# Dielectric loss of a ZrO₂-based capacitor from its depolarisation current

## Data and problem

A ZrO₂-based memory capacitor of area $A$ = 0.1 mm² and oxide thickness $d$ = 6 nm is held at 85 °C. It is charged at $V_0$ = 0.5 V for $T_c$ = 3600 s and short-circuited at $t=0$. All values are made up for this exercise and rounded as data are, so the results describe the model below and are not material data.

| Time $t_k$ (ms) | Depolarisation current $I_k$ (nA) |
|---|---|
| 0.1 | 168 |
| 1 | 21.4 |
| 10 | 2.54 |
| 100 | 0.313 |
| 1000 | 0.0397 |

The currents have independent errors of relative standard deviation $\sigma$ = 2 %. An independent reading at $\omega/2\pi$ = 1 kHz gives the real part of the capacitance, $C'$ = 5.21 nF, with relative standard deviation $\sigma_C$ = 0.2 %.

Find the decay exponent, the relaxation strength and the instantaneous permittivity, and predict the loss tangent at this frequency, each with its error.

## Model

We take a uniform, linear, time-invariant dielectric, initially unpolarised, with no dc conduction and no series resistance. Displacement and field are related by

$$D(t)=\varepsilon_0\varepsilon_\infty E(t)+\varepsilon_0\int_0^\infty f(s)\,E(t-s)\,ds .$$

The response function is assumed to follow the Curie–von Schweidler law at all $t>0$, including times outside the measured window:

$$f(t)=\frac{b}{t_0}\left(\frac{t}{t_0}\right)^{-n},\qquad 0<n<1 .$$

The unknowns are $n$, $b$ and $\varepsilon_\infty$; $t_0$ is a reference time of our choice.

After the short circuit, $D=\varepsilon_0(V_0/d)\int_t^{t+T_c}f(s)\,ds$. With $C_0=\varepsilon_0A/d$ = 0.148 nF, the current $I=-A\,dD/dt$ is

$$I(t)=I_0\left(\frac{t}{t_0}\right)^{-n}\left[1-\left(\frac{t}{t+T_c}\right)^{n}\right],\qquad I_0=\frac{C_0V_0b}{t_0}. \tag{1}$$

## From time to frequency

For fields proportional to $e^{i\omega t}$ with $\omega>0$, the relative permittivity is $\varepsilon_\infty+\chi$, with the relaxing susceptibility

$$\chi=\chi'-i\chi''=\int_0^\infty f(t)\,e^{-i\omega t}\,dt .$$

The integral converges at $t=0$ because $n<1$, and at infinity, by Dirichlet's test, because $n>0$. It is therefore the limit $p\to i\omega$ of the Laplace transform, for which $\int_0^\infty t^{-n}e^{-pt}dt=\Gamma(1-n)\,p^{n-1}$ when $\mathrm{Re}\,p>0$. Since $i^{\,n-1}=\sin(n\pi/2)-i\cos(n\pi/2)$,

$$\chi=b\,\Gamma(1-n)\,(\omega t_0)^{n-1}\left[\sin\frac{n\pi}{2}-i\cos\frac{n\pi}{2}\right]. \tag{2}$$

Both parts vary as $\omega^{n-1}$, so their ratio is independent of frequency:

$$\frac{\chi''}{\chi'}=\cot\frac{n\pi}{2}. \tag{3}$$

The capacitance reading fixes $\varepsilon'=\varepsilon_\infty+\chi'=C'/C_0$, which gives

$$\varepsilon_\infty=\frac{C'}{C_0}-\chi',\qquad \tan\delta=\frac{\chi''}{\varepsilon'}=\frac{\chi'}{\varepsilon_\infty+\chi'}\cot\frac{n\pi}{2}. \tag{4}$$

For $\varepsilon_\infty>0$ the capacitor's loss tangent is thus smaller than the ratio (3) and falls with rising frequency.

## Inversion

We first set the bracket in (1) to 1 and check its effect below. Choose $t_0$ = 10 ms, the geometric mean of the five times. Then $x_k=\ln(t_k/t_0)$ sums to zero, and $y_k=\ln(I_k/\mathrm{nA})$ is linear in $x_k$ with slope $-n$. With $X=\sum_k x_k^2$ = 53.0, least squares gives

$$n=-\frac1X\sum_k x_ky_k,\qquad \ln\frac{I_0}{\mathrm{nA}}=\frac15\sum_k y_k . \tag{5}$$

Hence $n$ = 0.9088, $I_0$ = 2.58 nA and $b=I_0t_0/(C_0V_0)$ = 0.349. The sum of squared residuals divided by $\sigma^2$ is 3.1, for three degrees of freedom.

## How the errors carry through

We work to first order in the errors and treat times, frequency, voltage and geometry as error-free. Each $y_k$ then has variance $\sigma^2$, and because (5) is linear in the $y_k$,

$$\sigma_n=\frac{\sigma}{\sqrt X},\qquad \sigma_{\ln b}=\frac{\sigma}{\sqrt5},\qquad \mathrm{cov}(n,\ln b)=-\frac{\sigma^2}{5X}\sum_kx_k=0 .$$

Differentiate the logarithms of the two parts of (2), and use the reflection formula $\psi(1-n)=\psi(n)+\pi\cot n\pi$ for the digamma function $\psi$:

$$g_2=\frac{\partial\ln\chi''}{\partial n}=\ln\omega t_0-\psi(n)-\frac{\pi}{2}\cot\frac{n\pi}{2},$$

$$g_1=\frac{\partial\ln\chi'}{\partial n}=g_2+\frac{\pi}{\sin n\pi}.$$

Both parts are proportional to $b$, so the relative standard deviations $r_1$ of $\chi'$ and $r_2$ of $\chi''$ are

$$r_j=\sigma\sqrt{\frac15+\frac{g_j^2}{X}} .$$

In the ratio (3), $b$ cancels, leaving a relative standard deviation $\pi\sigma_n/\sin n\pi$. The capacitance error is independent of the current errors, so (4) gives

$$\sigma_{\varepsilon_\infty}^2=(\varepsilon'\sigma_C)^2+(\chi'r_1)^2,\qquad \frac{\sigma_{\tan\delta}}{\tan\delta}=\sqrt{r_2^2+\sigma_C^2}.$$

Dividing each current by the bracket in (1), evaluated at the fitted $n$, and repeating (5) shifts $n$ by −5.4 × 10⁻⁵ and $\ln b$ by 1.3 × 10⁻⁴. Each shift is less than a tenth of the corresponding standard deviation, and we keep the uncorrected values.

## Results

| Quantity | Value | Standard deviation |
|---|---|---|
| $n$ | 0.9088 | 0.0027 |
| $b$ | 0.3491 | 0.0031 |
| $\varepsilon_\infty$ | 32.83 | 0.13 |
| $\chi''/\chi'$ | 0.1443 | 0.0044 |
| $\chi'$ at 1 kHz | 2.48 | 0.11 |
| $\chi''$ at 1 kHz | 0.3578 | 0.0056 |
| $\tan\delta$ at 1 kHz (%) | 1.013 | 0.016 |

Here $g_1$ = 15.8 and $g_2$ = 4.65, so the same currents fix $\chi''$ to 1.6 % and $\chi'$ less well, to 4.4 %. As $n\to1$, $g_2$ tends to the finite value $\ln\omega t_0-\psi(1)$, while $g_1$ diverges as $1/(1-n)$. In that limit the division of $\varepsilon'$ into $\varepsilon_\infty$ and $\chi'$ becomes ill-conditioned, while the loss does not.

The exponent $n$ is varied in the figure, which shows the relative standard deviations of $\chi'$, $\chi''$ and their ratio at 1 kHz for the same five times and $\sigma$ = 2 %. The error of $\chi''$ stays close to 1.6 % over the whole range, whereas those of $\chi'$ and of the ratio diverge as $n\to1$. At the fitted $n$ = 0.9088, both already exceed the error of $\chi''$.

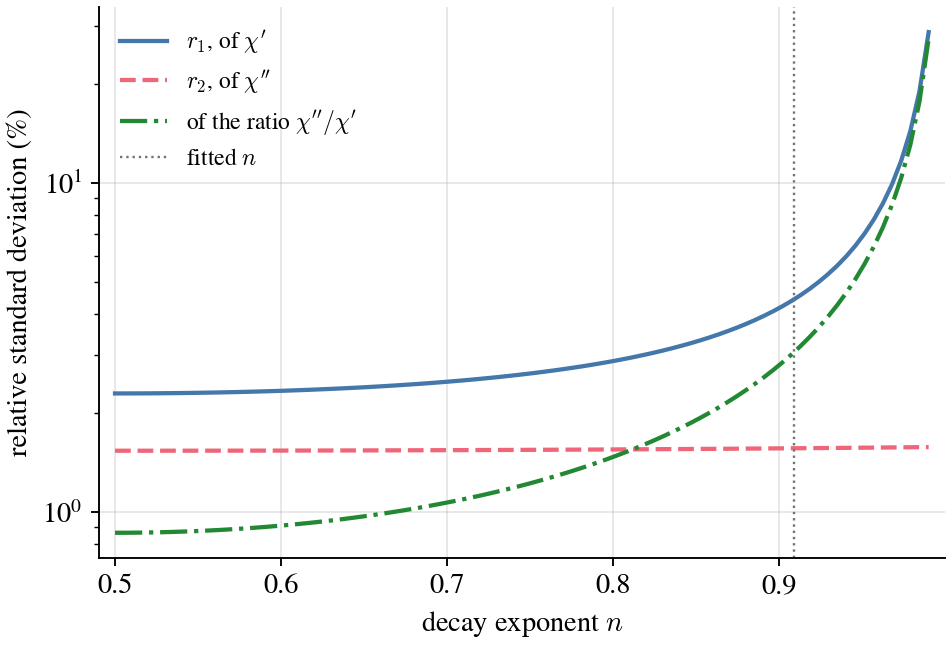

An error in area or thickness would enter through $C_0$. It would rescale $b$, $\chi'$, $\chi''$ and $\varepsilon_\infty$ in proportion to $1/C_0$ and leave $n$, $\chi''/\chi'$ and $\tan\delta$ unchanged.